Suppose you want the weakest coupling $V$ that still empties the gap when one site attaches to the last bare hybrid of an otherwise hydrogenated 35-atom silicon cluster. The model, with independent electrons and a gap wider than real silicon's, places its hydrogen at the black dot. There the green curve sets the requirement. The cheapest place is the notch where green and purple cross, about 1.2 eV to the left.

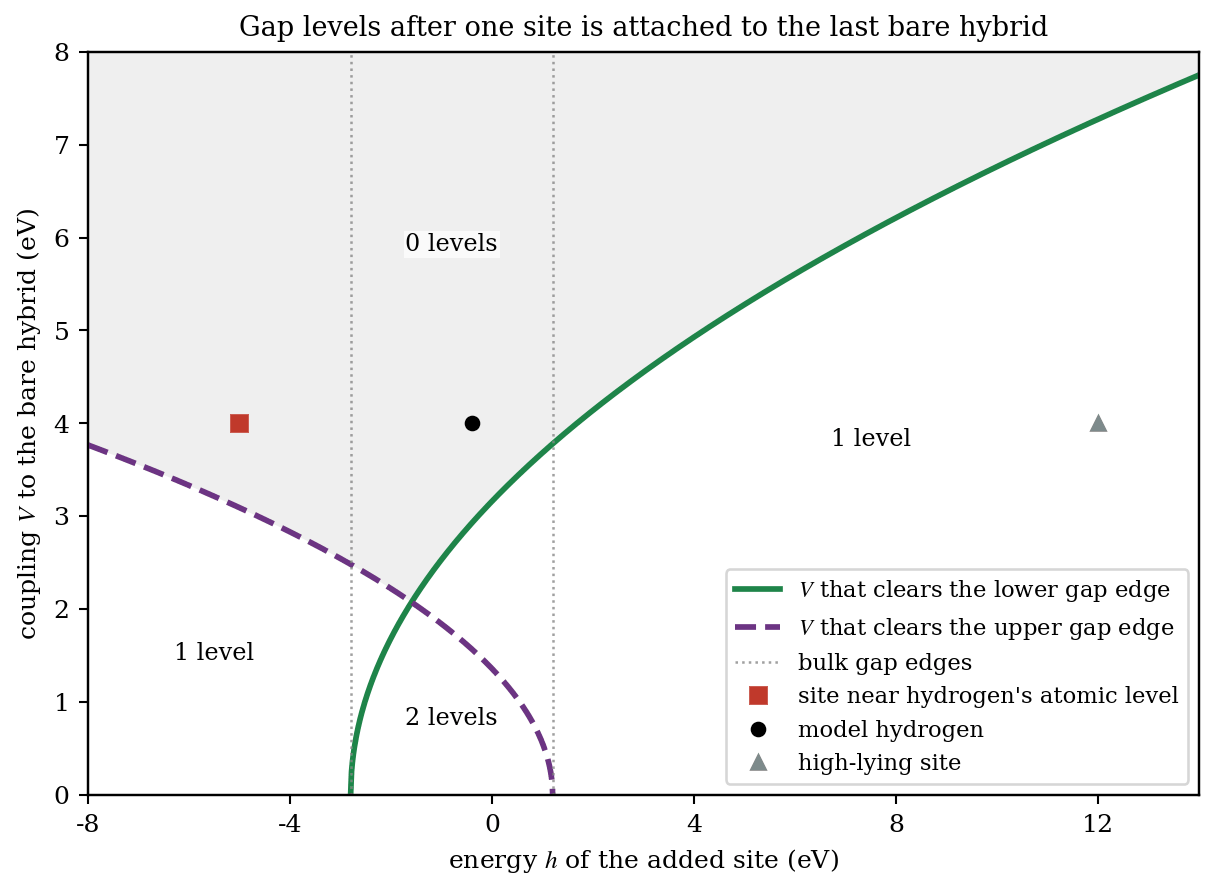

**Prediction:** raise every cluster energy by 1.2 eV, including those of the hydrogens already attached, and hold the new site's energy and all couplings fixed. Both curves and both dotted edges should slide right by 1.2 eV without changing shape, because only energy differences between site and cluster enter the thresholds. The notch then lies directly below the black dot, and the minimum coupling falls from the green curve's present height there to the notch height, a saving of 0.8–0.9 eV.

If the shift can't be set exactly, choose slightly more than 1.2 eV. Too little leaves the dot over the steep green branch; too much puts it over the gentler purple one. For a site at the red square, nearer hydrogen's atomic level, the shift must have the opposite sign.